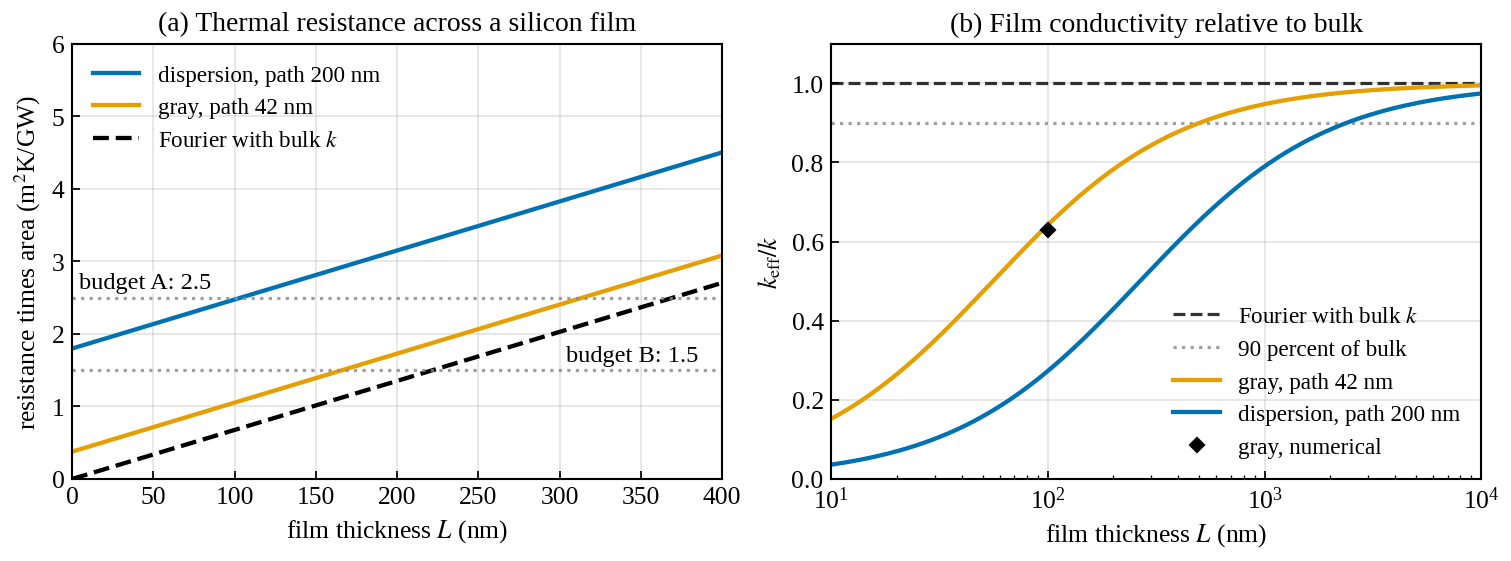

Heat crosses a silicon film between two walls that absorb every arriving phonon. Both solid curves are estimates: they add the wall-limited and bulk resistances. The two models share the same bulk conductivity $k$ but differ in mean free path.

**1. A heat-spreading film must stay within budget A. Which thickness is safe in both models?**

In panel (a), go along the budget A line to its first crossing with a solid line, and read the thickness below. The blue line sets this limit; orange alone would allow a film about three times as thick.

**2. The limit is tightened to budget B. How thin must the film be if the blue model holds?**

No thickness will do. Follow the blue line to $L=0$: it ends at about 1.8, above the budget. Even without scattering inside the film, the walls emit only a finite heat flux. The remaining choice is area. For a fixed total resistance, a vanishingly thin film would need at least $1.8/1.5=1.2$ times the planned area, and a real film more.

**3. You want to tell the models apart by measuring one film. Which thickness makes the blue resistance at least twice the orange one?**

The solid lines are parallel, about 1.4 apart. Blue is therefore twice orange where orange itself equals 1.4, near 150 nm. Choose a thinner film: the gap stays the same while the orange resistance shrinks.

**4. Your design software uses bulk $k$. From which thickness is the film's effective conductivity $k_{\mathrm{eff}}$ within 1 percent of it in both models?**

In panel (b), blue reaches 90 percent near 2.4 µm. There the thickness-independent wall part is $1/9$ of the bulk resistance. For 99 percent it must be $1/99$, so the bulk part, and with it the thickness, must grow 11-fold: about 26 µm, beyond the right edge of the panel. Making the error ten times smaller costs slightly more than ten times the thickness.